Lack of extensivity of truncated Brillouin–Wigner theory

1. Premises and conventions

I consider N identical units, labelled i = 1, …, N, that do not interact with one another. Each unit has two orthonormal states, a lower state |g⟩ and an upper state |u⟩, and I call a unit in |u⟩ excited. The Hamiltonian of one unit is h = h₀ + v, with

h₀ = 2D |u⟩⟨u|,   v = K (|g⟩⟨u| + |u⟩⟨g|).   (1)

I take D > 0, so that the unperturbed gap is 2D, and I take the coupling K real and different from zero. Both D and K are independent of N. The states of the array form a product space of dimension 2ᴺ, and its Hamiltonian is

H = H₀ + V,   H₀ = ∑ᵢ h₀(i),   V = ∑ᵢ v(i),   (2)

where the label i means that the operator acts on unit i and leaves the others unchanged.

The reference state Φ is the product state with every unit in |g⟩. It is the nondegenerate ground state of H₀, with H₀Φ = 0. Each term of V excites one unit of Φ, so ⟨Φ|V|Φ⟩ = 0. Every energy E of the array is therefore also the shift from the unperturbed energy, and its first-order part vanishes.

I call a prescription for the ground-state energy extensive on this array if it gives E(N) = N E(1) for every N. To prove that a prescription is not extensive, it is then enough to show that E(1) ≠ 0 while E(N)/N tends to zero as N grows.

2. The exact energy

By the exact energy I mean the lowest eigenvalue E₀ of H. For one unit, the determinant of h − ε vanishes when

ε (ε − 2D) − K² = 0.   (3)

The roots are D ± s, with s = √(D² + K²). From here on ε denotes the lower root,

ε = D − s = −K²/(D + s) < 0,   (4)

where the second form follows from (s − D)(s + D) = K². I write its eigenvector as |g⟩ + β|u⟩. The |g⟩ component of the eigenvalue equation reads Kβ = ε, so β = ε/K.

The Hamiltonians of different units commute, and the products of their eigenvectors form a complete set of eigenvectors of H. A product with j units in the upper eigenstate has the energy (N − j)(D − s) + j(D + s) = Nε + 2sj. The lowest eigenvalue belongs to j = 0, is nondegenerate, and equals

E₀ = Nε = N [D − √(D² + K²)].   (5)

The exact energy is thus extensive. Its eigenvector Ψ is the product of the N factors |g⟩ + β|u⟩, and this choice of the factors gives the normalisation ⟨Φ|Ψ⟩ = 1.

In the ground state each unit is excited with the probability

p = β²/(1 + β²) = (s − D)/(2s),   (6)

where I used K² + ε² = 2s(s − D). The mean number of excited units is Np.

3. Rayleigh–Schrödinger theory

I replace V by λV, which replaces K by λK in (5). The Rayleigh–Schrödinger (RS) energy of order n is the Taylor polynomial of degree n in λ of the eigenvalue that tends to zero with λ, evaluated at λ = 1. With the binomial series √(1 + z) = 1 + z/2 − z²/8 + z³/16 − … and z = λ²K²/D², I obtain

E₀(λ) = −Nλ²K²/(2D) + Nλ⁴K⁴/(8D³) − Nλ⁶K⁶/(16D⁵) + ….   (7)

Since N is an overall factor of the function E₀(λ), it is an overall factor of every Taylor coefficient. The RS energy of each order is therefore extensive. The square root has its branch points at λ² = −D²/K², so the series converges at λ = 1 when |K| < D, a condition that does not contain N.

4. Partitioning and the Brillouin–Wigner series

I define the projectors P = |Φ⟩⟨Φ| and Q = 1 − P, and I call the range of Q the Q space. With ⟨Φ|Ψ⟩ = 1, the ground state splits as Ψ = Φ + χ, where χ = QΨ. Projecting HΨ = E₀Ψ on Φ and on the Q space, and using H₀Φ = 0 and ⟨Φ|V|Φ⟩ = 0, I get

E₀ = ⟨Φ|V|χ⟩,   (E₀ − QHQ) χ = QVΦ.   (8)

To solve the second equation I need the inverse of E₀ − QHQ on the Q space. A normalised vector in that space is orthogonal to Φ, so it cannot be a multiple of Ψ. Because the ground state is nondegenerate, the variational principle makes the mean value of H in such a vector strictly larger than E₀. Hence QHQ − E₀ is positive definite on the Q space, and the inverse exists. Eliminating χ from (8) gives

E₀ = S(E₀),   S(E) = ⟨Φ|VQ (E − QHQ)⁻¹ QV|Φ⟩.   (9)

Next I introduce the coupling within the Q space, W = QVQ, and the unperturbed reduced resolvent R(E) = Q (E − H₀)⁻¹ Q. The eigenvalues of H₀ are not negative, so R(E) exists for every E < 0. On the Q space E − QHQ = R⁻¹ − W, and wherever this operator is invertible

(E − QHQ)⁻¹ = R + RW (E − QHQ)⁻¹.

Repeated substitution of the left side into the right side generates R + RWR + RWRWR + …. Inserted in (9), these terms give the Brillouin–Wigner (BW) terms

Tₙ(E) = ⟨Φ| V [R(E) V]ⁿ⁻¹ |Φ⟩,   n = 2, 3, …,   (10)

where I could write V for W because each R carries a factor Q on either side.

I now show that this series converges at E = E₀. On the Q space, A = QH₀Q − E₀ is positive definite, so I can define the Hermitian operator X = A^(−1/2) W A^(−1/2). Then

QHQ − E₀ = A^(1/2) (1 + X) A^(1/2),

and since the left side is positive definite, so is 1 + X. Let Z be the operator that multiplies a product state with k excited units by (−1)ᵏ. It is unitary and commutes with Q and A. It anticommutes with W, because V changes k by one. Thus ZXZ = −X, and 1 − X = Z(1 + X)Z is positive definite too. All eigenvalues of X therefore lie strictly between −1 and 1, and the geometric series (1 + X)⁻¹ = 1 − X + X² − … converges. With R(E₀) = −A⁻¹, this is term by term the expansion of the resolvent written above. For every N and every K ≠ 0 I have

E₀ = T₂(E₀) + T₃(E₀) + T₄(E₀) + ….   (11)

I define the BW energy of order n, written E[n], by cutting off this series after Tₙ and solving the resulting equation self-consistently:

E = T₂(E) + … + Tₙ(E),   E < 0.   (12)

Section 8 shows that (12) has one and no more than one negative root at each order, so the definition is unambiguous.

5. The terms as sums over walks

Let |k⟩ be the normalised sum, with equal coefficients, of the C(N, k) product states that have k excited units, where C(N, k) is the binomial coefficient. Then |0⟩ = Φ and H₀|k⟩ = 2Dk|k⟩.

When the raising part of V acts on the unnormalised sum with k excitations, it produces each product state with k + 1 excitations k + 1 times, once for each unit that may have been excited last. The lowering part likewise produces each state with k − 1 excitations N − k + 1 times. The span of the states |k⟩ is therefore invariant under V, and the normalisation factors give

⟨k + 1|V|k⟩ = K (k + 1) √[C(N, k + 1)/C(N, k)] = K √[(k + 1)(N − k)].   (13)

Apart from these elements and their transposes, V has no matrix elements between the states |k⟩.

Inserting these states between the factors of (10), I can read Tₙ as a sum over walks of n steps on the integers 0, 1, …, N. Each step changes k by +1 or −1. A walk starts at 0, ends at 0, and avoids 0 in between, because R contains Q. A walk that returns has as many steps up as down, so all terms of odd order vanish.

In a walk of 2m steps, each step from k up to k + 1 can be paired with a later step from k + 1 down to k. By (13), each of the m pairs contributes the factor K²(k + 1)(N − k). Each of the 2m − 1 intermediate positions k contributes the factor 1/(E − 2Dk) from the resolvent.

For m = 1 the single walk is 0, 1, 0, and for m = 2 the single walk is 0, 1, 2, 1, 0. Their contributions are

T₂(E) = N K²/(E − 2D),   (14)

T₄(E) = 2N(N − 1) K⁴/[(E − 2D)² (E − 4D)].   (15)

6. Second order

With (14), the truncated equation (12) becomes

E = N K²/(E − 2D).   (16)

Multiplying by E − 2D gives E² − 2DE − NK² = 0. The product of the two roots is −NK², so one root is positive and the other negative. The negative root, which is also the one that tends to zero with K, is

E[2] = D − √(D² + NK²).   (17)

The same quadratic is the secular equation of H in the span of |0⟩ and |1⟩, where the diagonal elements are 0 and 2D and the off-diagonal element is K√N. So E[2] is the variational energy of a trial state in which at most one unit is excited, and E[2] ≥ E₀. For N = 1 these two states span the whole space, and (17) coincides with (4).

For the dependence on N, I rationalise (17) as I did (4):

E[2]/N = −K²/[D + √(D² + NK²)].   (18)

The denominator increases strictly and without bound as N grows. The energy per unit therefore rises monotonically from ε at N = 1 towards zero. For the total energy I take the factor |K|√N out of the square root and expand in D²/(NK²), which gives

E[2] = −|K|√N + D + O(1/√N)   as N → ∞.   (19)

The magnitude of the second-order energy grows as √N, whereas that of the exact energy grows as N. Since E[2] = ε ≠ 0 for one unit and E[2]/N → 0, second-order BW theory is not extensive.

Dividing (18) by (4), I find the fraction of the exact energy that is recovered:

f(N) = E[2]/E₀ = (D + s)/[D + √(D² + NK²)].   (20)

It equals 1/2 when √(D² + NK²) = D + 2s. Squaring and solving for N, treated here as a continuous variable, gives

N½ = 4s(s + D)/K².   (21)

This number is finite for every K ≠ 0, so for any coupling, however weak, there is an array size beyond which more than half of the energy is lost.

Equation (18) also shows a failure of additivity for finite arrays. I divide the array into two nonempty groups of N₁ and N₂ units. The energy per unit (18) is higher at N₁ + N₂ than at either N₁ or N₂. Weighting these two inequalities with N₁ and N₂ and adding them gives

E[2](N₁ + N₂) > E[2](N₁) + E[2](N₂).   (22)

The truncated theory thus assigns a positive interaction energy to two groups between which H contains no interaction.

7. Where the proportionality to N is lost

I rewrite (3) as ε = K²/(ε − 2D), multiply by N and use ε = E₀/N. The exact energy then obeys

E₀ = N K²/(E₀/N − 2D).   (23)

Equations (16) and (23) have the same numerator. The denominator of (23) contains the shift of one unit, and its magnitude D + s is independent of N. The denominator of (16) contains the shift of the whole array, and its magnitude D + √(D² + NK²) grows with N. In the truncated equation, the excitation of one unit is thus charged with the energy lowering of all the others.

The same defect appears in powers of K. For NK² < D², the binomial series applied to (17) converges and gives

E[2] = −NK²/(2D) + N²K⁴/(8D³) − ….   (24)

The expansion parameter is NK²/D², in place of the K²/D² of the RS series. The first term agrees with (7), but the second carries N² where (7) has N. To locate its source I expand (14) in E:

T₂(E) = −NK²/(2D) − NK²E/(4D²) − ….

Putting the leading value E = −NK²/(2D) into the second term produces N²K⁴/(8D³). The term in N² therefore comes from the energy in the denominator.

The omitted term T₄ contributes at the same power of K. To that power I may set E = 0 in (15), which gives T₄(0) = −N(N − 1)K⁴/(8D³). The two contributions add to

N²K⁴/(8D³) − N(N − 1)K⁴/(8D³) = NK⁴/(8D³),   (25)

which is the fourth-order term of (7). The parts proportional to N² cancel between two different BW orders. Truncation after T₂ keeps one of them and drops the other, the one that belongs to the walk through states with two excited units.

8. Any fixed order

Since the odd terms vanish, orders 2M and 2M + 1 give the same equation, and I need to treat the even orders 2M with M ≥ 1. I put x = −E > 0. In a walk of 2m steps, each of the 2m − 1 denominators equals −(x + 2Dk) and each pair factor is positive, so every walk contributes a negative amount. Equation (12) takes the form

x = F(M, x),   F(M, x) = −[T₂(−x) + T₄(−x) + … + T₂ₘ(−x)] with m = M.   (26)

The function F is positive, finite at x = 0 and strictly decreasing in x. Hence x − F(M, x) increases strictly from a negative value at x = 0 to +∞. It has a single positive zero x[2M] = −E[2M], which proves the uniqueness claimed in section 4.

I first hold N fixed and raise the order. Raising M adds a term to F that is not negative, so the zero cannot move down: x[2M + 2] ≥ x[2M]. Let x₀ = −E₀. By (11), F(M, x₀) converges to x₀ from below. Thus x₀ − F(M, x₀) ≥ 0, which places the zero at or below x₀. Because F decreases in x, it follows that x[2M] = F(M, x[2M]) ≥ F(M, x₀). The zero is enclosed between F(M, x₀) and x₀, and the lower bound tends to the upper one. In terms of energies,

E₀ ≤ … ≤ E[6] ≤ E[4] ≤ E[2] < 0,   E[2M] → E₀ as M → ∞.   (27)

For N = 1, where E[2] = E₀, this chain makes every order equal to ε.

I now hold M fixed and let N grow. I introduce the dimensionless quantities

y = x/(|K|√N),   a = 2D/(|K|√N).

A pair factor becomes NK² (k + 1)(1 − k/N), and the magnitude of a denominator becomes |K|√N (y + ka). With m pair factors and 2m − 1 denominators, each walk is left with one overall factor |K|√N, whatever its length. This factor cancels against the one on the left of (26), which becomes

y = G(y),   G(y) = ∑ [∏ (k + 1)(1 − k/N)] / [∏ (y + ka)].   (28)

The sum runs over all allowed walks of at most 2M steps. The product in the numerator runs over the steps up, from k to k + 1, and the product in the denominator runs over the intermediate positions. For M = 2, for example, (14) and (15) give

y = 1/(y + a) + 2(1 − 1/N)/[(y + a)² (y + 2a)].   (29)

Replacing each factor 1 − k/N by 1, setting a = 0, and lifting the restriction k ≤ N cannot decrease G. Therefore

G(y) ≤ L(y),   L(y) = ∑ wₘ/y²ᵐ⁻¹,   m = 1, …, M,   (30)

where wₘ is the sum of ∏ (k + 1) over all walks of 2m steps on the nonnegative integers that return to 0 for the first time at the last step. There are finitely many such walks, so wₘ is a finite positive integer, independent of N, D and K. A walk of at most 2M steps does not rise above k = M, so for N ≥ M the restriction k ≤ N removes no walk. As N → ∞, both a and k/N tend to zero in each of the finitely many terms, and G(y) → L(y) at every fixed y > 0.

The function y − L(y) increases strictly from −∞ to +∞ on y > 0. It has a single zero, which I call γ(M) and which is independent of N, D and K. For y > γ(M), inequality (30) gives y − G(y) ≥ y − L(y) > 0, so the root of (28) cannot exceed γ(M). For any fixed y < γ(M), the difference y − L(y) is negative, so y − G(y) is negative for all sufficiently large N, and the root of (28) then lies above y. The root therefore tends to γ(M). Restoring the scale, I have

|E[2M]| ≤ γ(M) |K| √N for every N,   E[2M]/√N → −γ(M) |K| as N → ∞.   (31)

The lowest coefficients follow from listing the walks. Those of section 5 give w₁ = 1 and w₂ = 1·2 = 2. With six steps there are two walks, 0, 1, 2, 1, 2, 1, 0 and 0, 1, 2, 3, 2, 1, 0, so that w₃ = 1·2·2 + 1·2·3 = 10. For M = 1 the equation y = 1/y gives γ(1) = 1, in agreement with (19). For M = 2 the equation y = 1/y + 2/y³ is equivalent to (y² − 2)(y² + 1) = 0, so γ(2) = √2. For M = 3 the positive root of y = 1/y + 2/y³ + 10/y⁵ is γ(3) = 1.700. Raising the order changes the coefficient of √N and leaves the power of N unchanged.

By (31), |E[2M]|/N is at most γ(M)|K|/√N and tends to zero, while the energy for one unit is ε ≠ 0. Under the premises of section 1, BW theory truncated at any fixed order is therefore not extensive. Together with (27), this shows that the two limits do not commute:

lim(N → ∞) lim(M → ∞) E[2M]/N = ε,   lim(M → ∞) lim(N → ∞) E[2M]/N = 0.   (32)

9. Numerical illustration: independent Hubbard dimers

As a model of well-separated donor pairs in a doped semiconductor, I take N Hubbard dimers with two electrons each and with neither hopping nor interaction between different dimers. The Hamiltonian of one dimer is

h(dimer) = −t ∑σ (c†₁σ c₂σ + c†₂σ c₁σ) + U (n₁↑ n₁↓ + n₂↑ n₂↓).   (33)

Here c† and c create and annihilate an electron on site 1 or 2 with spin σ, the operators n = c†c count the electrons, t > 0 is the hopping energy, and U > 0 is the on-site repulsion.

For opposite spins, I write |j,l⟩ for the state obtained by creating first a spin-down electron on site l and then a spin-up electron on site j. The states with both electrons in the bonding orbital and with both in the antibonding orbital are

|g⟩ = (|1,1⟩ + |1,2⟩ + |2,1⟩ + |2,2⟩)/2,

|u⟩ = (|1,1⟩ − |1,2⟩ − |2,1⟩ + |2,2⟩)/2.

They are eigenstates of the hopping term with eigenvalues −2t and +2t. The repulsion maps each of them to (U/2)(|1,1⟩ + |2,2⟩) = (U/2)(|g⟩ + |u⟩). They therefore span an invariant subspace, in which the diagonal elements are U/2 − 2t and U/2 + 2t and the off-diagonal element is U/2.

The other four two-electron states are eigenstates of (33). The state (|1,1⟩ − |2,2⟩)/√2 has energy U, while (|1,2⟩ − |2,1⟩)/√2 and the two states with parallel spins have energy 0. The lower eigenvalue in the span of |g⟩ and |u⟩ is U/2 − √(4t² + U²/4), which is negative, so it is the ground-state energy of the dimer. No BW term built on |g⟩ leaves this span. Measuring the energy of each dimer from U/2 − 2t, I recover (1) with

D = 2t,   K = U/2.   (34)

I assume the model parameters t = 10 meV and U = 20 meV, and all numbers that follow belong to this model. They give D = 20 meV and K = 10 meV. By (5), the exact energy per dimer is ε = −2.361 meV for every N.

Since K < D, the RS series (7) converges. Per dimer it gives −2.500 meV at second order and −2.344 meV at fourth order. These are 1.059 and 0.993 times the exact value, again for every N.

I evaluate E[2] from (17), and E[4] = −|K|√N y from the positive root y of (29). The energies per dimer are in meV.

N        E[2]/N        E[4]/N        E[2]/E₀        E[4]/E₀
1        −2.361        −2.361        1.000        1.000
2        −2.247        −2.355        0.952        0.997
10        −1.742        −2.112        0.738        0.895
100        −0.8198        −1.113        0.347        0.471
10000        −0.09802        −0.1381        0.042        0.059

For one dimer both BW orders give the exact energy, and in the other rows E₀ < E[4] < E[2], in accord with (27). At second order, the BW error is smaller in magnitude than the RS error for N = 1 and N = 2, and larger for N = 3. It stays larger for all greater N, because f(N) decreases while the RS error per dimer is constant. Equation (21) gives N½ = 37.9, beyond which second-order BW theory recovers less than half of the exact energy.

Both BW curves in the figure start at the exact value for one dimer and fall towards zero, while the second-order RS result stays at 1.059 times the exact energy. I plot the ratio of each energy to E₀ against N, treated as a continuous variable on a logarithmic axis, for t = 10 meV and U = 20 meV. The second-order BW curve passes through 1/2 at N½, and going to fourth order only postpones the fall to larger arrays.

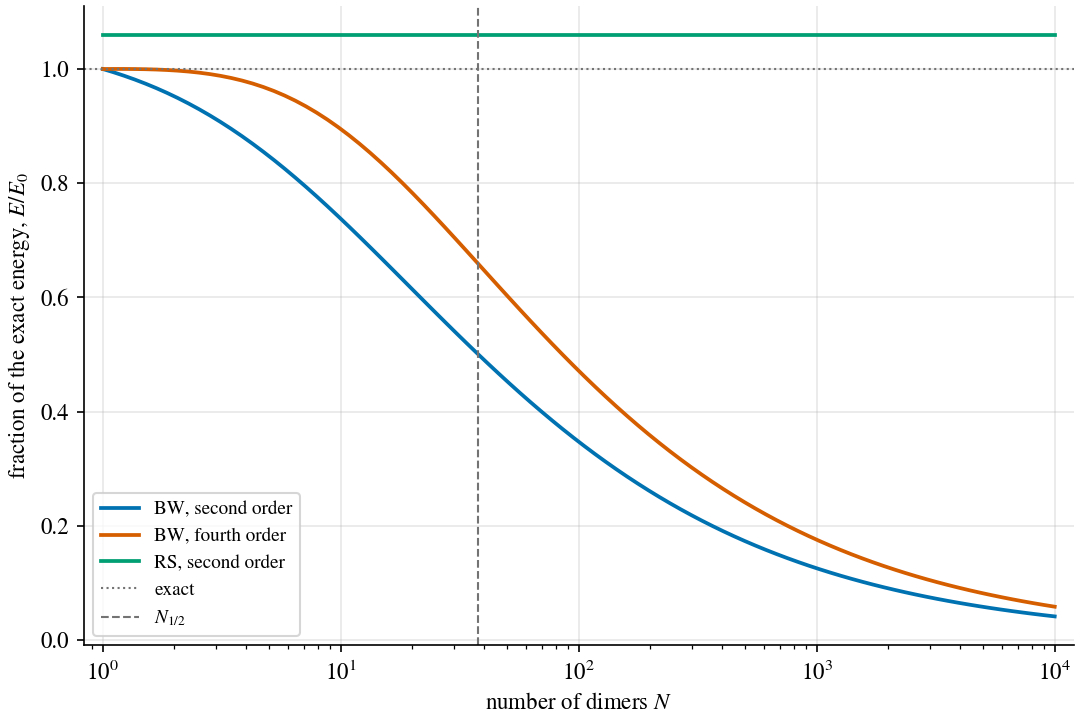

For N = 10000, the scaled energies |E[2]|/(|K|√N) and |E[4]|/(|K|√N) are 0.980 and 1.381, each below its limit from (31), which is 1 for the first and √2 for the second. By (6), the ground state of this array contains on average 528 excited dimers, whereas the walks of second and fourth order reach at most one and two. Its exact energy is −23.6 eV, against −0.980 eV from second-order and −1.38 eV from fourth-order BW theory.